\section*{How pressure moves a eutectic and a solubility limit}

A contact metal A and a semiconductor B form a temperature--composition diagram with a eutectic. Raising the pressure moves three things in it: the eutectic temperature, the eutectic composition, and the amount of B that a phase can hold when it is saturated with pure B. Two derivations of the corresponding pressure derivatives are given below, one from chemical potentials and one from the geometry of Gibbs energy curves.

\subsection*{Conventions and result}

The mole fraction of B is $x$. The symbols $G_\varphi$, $S_\varphi$, $V_\varphi$ denote the Gibbs energy, entropy and volume of phase $\varphi$ per mole of A plus B. Pressure $P$ is hydrostatic and equal in all phases; it is counted from a reference pressure, so $P=0$ is the reference state. A prime is a derivative with respect to $x$ at fixed $T$ and $P$. A bar marks a partial molar quantity.

Three phases $\alpha$, $\beta$ and L coexist at compositions $x_\alpha\neq x_\beta$ and $x_L$. One mole of L forms from $f_\alpha$ moles of $\alpha$ and $f_\beta$ moles of $\beta$, with the lever weights
\begin{equation}
f_\beta=\frac{x_L-x_\alpha}{x_\beta-x_\alpha},\qquad f_\alpha=1-f_\beta .
\label{lever}
\end{equation}
For a eutectic both weights are positive. If $x_L$ lies outside the interval between $x_\alpha$ and $x_\beta$, as in a peritectic, one weight is negative and that phase stands on the product side. The reaction volume and entropy are
\begin{equation}
\Delta V_r=V_L-f_\alpha V_\alpha-f_\beta V_\beta,\qquad
\Delta S_r=S_L-f_\alpha S_\alpha-f_\beta S_\beta .
\label{reaction}
\end{equation}

The first result is the slope of the invariant temperature:
\begin{equation}
\frac{dT}{dP}=\frac{\Delta V_r}{\Delta S_r}.
\label{slope}
\end{equation}

The second concerns a phase $\alpha$ that holds a dilute solute B and is saturated with pure B, whose molar volume is $V_B^\circ$:
\begin{equation}
\left(\frac{\partial\ln x}{\partial P}\right)_T=-\frac{\bar V_B-V_B^\circ}{RT}.
\label{solub}
\end{equation}

The third is the composition shift of a eutectic between a liquid and the pure solids A and B. Let $\Delta V_i=\bar V_i^L-V_i^s$ and $\Delta S_i=\bar S_i^L-S_i^s$ be the changes when one mole of solid $i$ dissolves in the eutectic liquid. Then
\begin{equation}
\frac{dx_L}{dP}=\frac{\Delta V_A\,\Delta S_B-\Delta V_B\,\Delta S_A}{G_L''\,\Delta S_r},
\quad \Delta S_r=(1-x_L)\Delta S_A+x_L\Delta S_B .
\label{shift}
\end{equation}

\subsection*{Route 1: chemical potentials and the Gibbs--Duhem relation}

\paragraph{Invariant temperature.}
At equilibrium $\mu_A$ has one value in all three phases, and so has $\mu_B$. Along the line of invariant points in the $(P,T)$ plane, the changes $d\mu_A$ and $d\mu_B$ are therefore also common to the phases. The Gibbs--Duhem relation for one mole of each phase reads
\begin{equation}
(1-x_\varphi)\,d\mu_A+x_\varphi\,d\mu_B=-S_\varphi\,dT+V_\varphi\,dP,
\qquad \varphi=\alpha,\beta,L .
\label{gd}
\end{equation}
Take the equation for L, subtract $f_\alpha$ times that for $\alpha$ and subtract $f_\beta$ times that for $\beta$. By (\ref{lever}), $f_\alpha+f_\beta=1$ and $f_\alpha x_\alpha+f_\beta x_\beta=x_L$. Both chemical potentials drop out, which leaves
\begin{equation}
0=-\Delta S_r\,dT+\Delta V_r\,dP .
\label{zero}
\end{equation}
For $\Delta S_r\neq0$ this is (\ref{slope}). The phases may change composition along the line: those changes are contained in $d\mu_A$ and $d\mu_B$, which have been eliminated.

The same weights applied to $G_\varphi=(1-x_\varphi)\mu_A+x_\varphi\mu_B$ give a zero reaction Gibbs energy. Hence $\Delta S_r=\Delta H_r/T$, and a reaction enthalpy can replace the entropy in (\ref{slope}).

\paragraph{Solubility limit.}
For a dilute solute obeying Henry's law,
\begin{equation}
\mu_B^\alpha=\mu_B^\infty(T,P)+RT\ln x,
\qquad \left(\frac{\partial\mu_B^\infty}{\partial P}\right)_T=\bar V_B .
\label{henry}
\end{equation}
Saturation with pure B requires $\mu_B^\alpha=\mu_B^\circ(T,P)$. Differentiation at constant temperature gives
\begin{equation}
\bar V_B\,dP+RT\,d\ln x=V_B^\circ\,dP ,
\label{satdiff}
\end{equation}
and division by $RT\,dP$ gives (\ref{solub}). Pressure raises the solubility when B takes less volume in solution than in its own phase.

If the temperature changes as well, the entropy terms enter. With $\bar S_B=-(\partial\mu_B^\alpha/\partial T)_{P,x}$, the saturation condition becomes
\begin{equation}
\frac{d\ln x}{dP}=\frac{(\bar S_B-S_B^\circ)\,(dT/dP)-(\bar V_B-V_B^\circ)}{RT}.
\label{path}
\end{equation}
This form applies to the solubility at an invariant when pure B is one of its phases, with $dT/dP$ taken from (\ref{slope}). Equation (\ref{solub}) applies at constant temperature.

\paragraph{Eutectic composition.}
The two liquidus conditions are $\mu_A^L=\mu_A^s$ and $\mu_B^L=\mu_B^s$. Write $x=x_L$ and $\theta=\partial(\mu_B^L-\mu_A^L)/\partial x$. At fixed $T$ and $P$, the Gibbs--Duhem relation is
\begin{equation}
(1-x)\frac{\partial\mu_A^L}{\partial x}+x\frac{\partial\mu_B^L}{\partial x}=0 .
\label{gdx}
\end{equation}
Together with the definition of $\theta$ it gives $\partial\mu_A^L/\partial x=-x\theta$ and $\partial\mu_B^L/\partial x=(1-x)\theta$. The differentiated liquidus conditions are then
\begin{equation}
\Delta S_A\frac{dT}{dP}+x\theta\,\frac{dx}{dP}=\Delta V_A,
\label{liqA}
\end{equation}
\begin{equation}
\Delta S_B\frac{dT}{dP}-(1-x)\theta\,\frac{dx}{dP}=\Delta V_B .
\label{liqB}
\end{equation}
Multiply (\ref{liqA}) by $1-x$ and (\ref{liqB}) by $x$, then add. The composition terms cancel and (\ref{slope}) returns, with $\Delta V_r=(1-x)\Delta V_A+x\Delta V_B$. To eliminate the temperature instead, multiply (\ref{liqA}) by $\Delta S_B$ and (\ref{liqB}) by $\Delta S_A$, then subtract:
\begin{equation}
\theta\,\bigl[x\Delta S_B+(1-x)\Delta S_A\bigr]\frac{dx}{dP}
=\Delta V_A\Delta S_B-\Delta V_B\Delta S_A .
\label{elim}
\end{equation}
Since $G_L'=\mu_B^L-\mu_A^L$, the coefficient $\theta$ equals $G_L''$, and (\ref{elim}) is (\ref{shift}).

The sign has a direct reading. Setting $dx=0$ in (\ref{liqA}) or (\ref{liqB}) shows that the liquidus of solid $i$ moves at fixed liquid composition with slope $\Delta V_i/\Delta S_i$. For positive $\Delta S_A$, $\Delta S_B$ and $G_L''$, the eutectic moves toward B when the A liquidus has the larger slope, and toward A when the B liquidus has it.

\subsection*{Route 2: the convex hull and stationary values}

\paragraph{Invariant temperature.}
Here the starting point is the minimum of the total Gibbs energy. At given $T$ and $P$ the stable states lie on the lower convex hull of the curves $G_\varphi(x)$. At a three-phase invariant one straight line touches all three curves and lies above none of them. Consider the height of the L curve above the chord that joins a point on $\alpha$ to a point on $\beta$:
\begin{equation}
\Gamma=G_L(x_L)-f_\alpha G_\alpha(x_\alpha)-f_\beta G_\beta(x_\beta).
\label{gamma}
\end{equation}
This is a function of $T$, $P$ and three independent compositions, on which the weights depend through (\ref{lever}). With the chord slope $m=(G_\beta-G_\alpha)/(x_\beta-x_\alpha)$, its composition derivatives are
\begin{equation}
\frac{\partial\Gamma}{\partial x_L}=G_L'-m,\quad
\frac{\partial\Gamma}{\partial x_\alpha}=-f_\alpha(G_\alpha'-m),\quad
\frac{\partial\Gamma}{\partial x_\beta}=-f_\beta(G_\beta'-m).
\label{stat}
\end{equation}
At the invariant the chord is the common tangent, so all three derivatives vanish, and $\Gamma=0$ because L lies on the chord. A pure solid has a fixed composition and its derivative is not needed.

Now follow the invariant as the pressure changes. $\Gamma$ stays zero, and the moving compositions contribute nothing to $d\Gamma$ at first order. What remains is the explicit dependence on $T$ and $P$ at fixed compositions, hence at fixed weights:
\begin{equation}
0=d\Gamma=\frac{\partial\Gamma}{\partial T}dT+\frac{\partial\Gamma}{\partial P}dP
=-\Delta S_r\,dT+\Delta V_r\,dP .
\label{envelope}
\end{equation}
This is (\ref{slope}) again, obtained without the Gibbs--Duhem relation.

\paragraph{Solubility limit.}
Let the overall composition be $z$, between the solubility limit and 1. A mixture of $\alpha$ at composition $x$ with pure B has the Gibbs energy
\begin{equation}
g(x)=\frac{(1-z)\,G_\alpha(x)+(z-x)\,\mu_B^\circ}{1-x}.
\label{mix}
\end{equation}
Its derivative is
\begin{equation}
g'(x)=\frac{1-z}{(1-x)^2}\,\bigl[G_\alpha+(1-x)G_\alpha'-\mu_B^\circ\bigr].
\label{mixd}
\end{equation}
The minimum therefore lies where the bracket, called $Y(x,T,P)$, is zero. Geometrically, the tangent to the $\alpha$ curve then passes through the point of pure B.

At constant temperature $dx/dP=-(\partial Y/\partial P)/(\partial Y/\partial x)$. The pressure derivative is $V_\alpha+(1-x)V_\alpha'-V_B^\circ$. Its first two terms are the derivative of the total volume $nV_\alpha(x)$ with respect to the amount of B, with $n=n_A+n_B$ and $x=n_B/n$; this is $\bar V_B$. The composition derivative is $(1-x)G_\alpha''$. Thus
\begin{equation}
\left(\frac{\partial x}{\partial P}\right)_T=-\frac{\bar V_B-V_B^\circ}{(1-x)\,G_\alpha''}.
\label{gensol}
\end{equation}
For the dilute solution,
\begin{equation}
G_\alpha=(1-x)\bigl[\mu_A^\circ+RT\ln(1-x)\bigr]+x\bigl[\mu_B^\infty+RT\ln x\bigr],
\label{dilute}
\end{equation}
so $G_\alpha''=RT/[x(1-x)]$. Inserting this in (\ref{gensol}) and dividing by $x$ gives (\ref{solub}).

\paragraph{Eutectic composition.}
With pure solids the chord runs from $\mu_A^s$ at $x=0$ to $\mu_B^s$ at $x=1$, and (\ref{gamma}) becomes
\begin{equation}
D(x,T,P)=G_L(x)-(1-x)\mu_A^s-x\mu_B^s .
\label{dist}
\end{equation}
The eutectic satisfies $D=0$ and $D'=0$. Define $v(x)=\partial D/\partial P$ and $\sigma(x)=-\partial D/\partial T$; at the eutectic they equal $\Delta V_r$ and $\Delta S_r$. Differentiating $D'=0$ along the invariant line gives
\begin{equation}
G_L''\,\frac{dx}{dP}=\sigma'\frac{dT}{dP}-v'=\frac{\sigma'v-v'\sigma}{\sigma}.
\label{hullshift}
\end{equation}
The tangents to $v$ and $\sigma$ have intercepts at $x=0$ and $x=1$ equal to the dissolution quantities of A and B. So $v=\Delta V_A+xv'$ with $v'=\Delta V_B-\Delta V_A$, and $\sigma=\Delta S_A+x\sigma'$ with $\sigma'=\Delta S_B-\Delta S_A$. Consequently
\begin{equation}
\sigma'v-v'\sigma=\sigma'\Delta V_A-v'\Delta S_A
=\Delta V_A\Delta S_B-\Delta V_B\Delta S_A ,
\label{wronsk}
\end{equation}
and (\ref{hullshift}) becomes (\ref{shift}).

\subsection*{What each route assumes}

Both routes assume bulk phases under one hydrostatic pressure, smooth Gibbs energies, no surface or elastic energy, and fixed phase identities along the line. Both need $\Delta S_r\neq0$ for the temperature slope and $G_L''\neq0$ for the eutectic composition. Both take the second phase in the solubility problem to be pure B, and both use Henry's law to reach (\ref{solub}).

Route 1 assumes equal chemical potentials and the Gibbs--Duhem relation. It makes no use of a global minimum, so it also covers a metastable invariant whose phases are in mutual equilibrium.

Route 2 assumes that the equilibrium lies on the convex hull and that each phase of variable composition touches the common tangent inside its composition range. The differentiation itself uses stationarity and contact, so the slope formula carries over to any common tangent, including a metastable one. Before the dilute limit is taken, this route yields (\ref{gensol}), which holds at any solute content with $G_\alpha''>0$.

\subsection*{A model contact eutectic at 1 GPa}

The following numbers describe a model system. Solids A and B are pure and the liquid is ideal. The assumed melting temperatures at $P=0$ are $T_A=$ 1300 K and $T_B=$ 1700 K. The assumed melting entropies are $\Delta S_A^m=$ 10 and $\Delta S_B^m=$ 30 J\,mol$^{-1}$\,K$^{-1}$. On melting, A is assumed to expand by 0.6 cm$^3$\,mol$^{-1}$ and B to contract by 1.0 cm$^3$\,mol$^{-1}$, so $\Delta V_B^m$ is negative. These entropies and volumes are taken as constant. With $x_A=1-x$ and $x_B=x$, the liquidus equations are
\begin{equation}
RT\ln x_i=-\Delta S_i^m\,(T_i-T)-\Delta V_i^m\,P,\qquad i=A,B .
\label{model}
\end{equation}
The eutectic temperature is the root of $x_A+x_B=1$. At $P=0$ it is 1131.9 K, with $x_L=$ 0.1635.

For the ideal liquid $\Delta V_i=\Delta V_i^m$, $\Delta S_i=\Delta S_i^m-R\ln x_i$ and $G_L''=RT/[x(1-x)]$. At the eutectic this gives $\Delta V_r=$ 0.338 cm$^3$\,mol$^{-1}$ and $\Delta S_r=$ 17.0 J\,mol$^{-1}$\,K$^{-1}$. The initial slopes are
\begin{equation}
\frac{dT}{dP}=19.9\ \mathrm{K\,GPa^{-1}},\qquad
\frac{dx_L}{dP}=0.0330\ \mathrm{GPa^{-1}} .
\label{numbers}
\end{equation}
The table compares the straight-line estimate from these slopes with the solution of (\ref{model}) at the full pressure.

\begin{center}
\begin{tabular}{lcc}
\hline
State & $T$ (K) & $x_L$\\
\hline
$P=0$ & 1131.9 & 0.1635\\
1 GPa, from initial slopes & 1151.9 & 0.1965\\
1 GPa, solved & 1149.7 & 0.1974\\
\hline
\end{tabular}
\end{center}

The eutectic temperature rises although B contracts on melting, because the reaction volume weights the two changes by the liquid composition. That volume would vanish at $x=$ 0.375, and the eutectic at $P=0$ lies on the A side of this value. The composition moves toward B: the A liquidus rises with pressure while the B liquidus falls.

How do these opposite shifts of the two liquidus branches move the point where they meet? The plot shows the liquidus temperature from (\ref{model}) against the liquid composition at $P=0$ and 1 GPa, with the melting temperatures at $P=0$, the melting entropies and the melting volumes held at the values above. The A branch on the left moves up and the B branch on the right moves down, so the marked eutectic moves toward B and to a higher temperature.

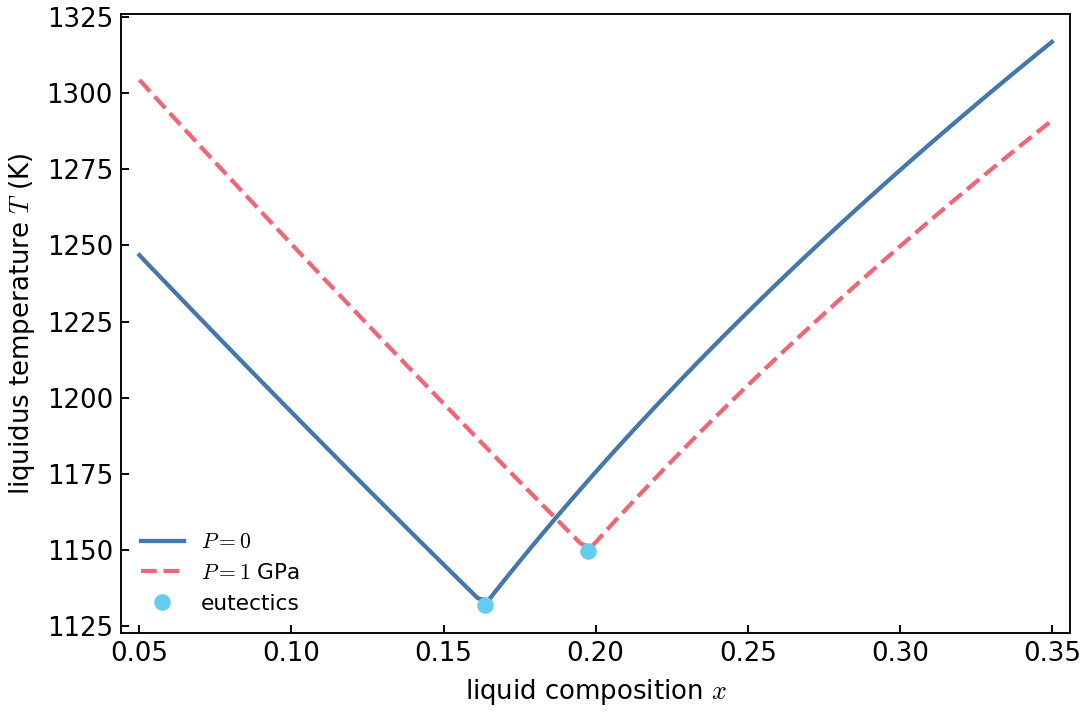

For the solubility limit, take a separate model in which solid A dissolves B. At 900 K and $P=0$ the assumed saturation value is $x=$ 0.01. The assumed volumes are $\bar V_B=$ 9 and $V_B^\circ=$ 12 cm$^3$\,mol$^{-1}$, both independent of pressure. Integrating (\ref{solub}) at constant temperature gives
\begin{equation}
x(P)=x(0)\,\exp\!\left[-\frac{(\bar V_B-V_B^\circ)P}{RT}\right].
\label{integrated}
\end{equation}
At 1 GPa the limit is $x=$ 0.0149, larger than at $P=0$ by a factor of 1.49. The increase follows from the smaller volume of B in solution.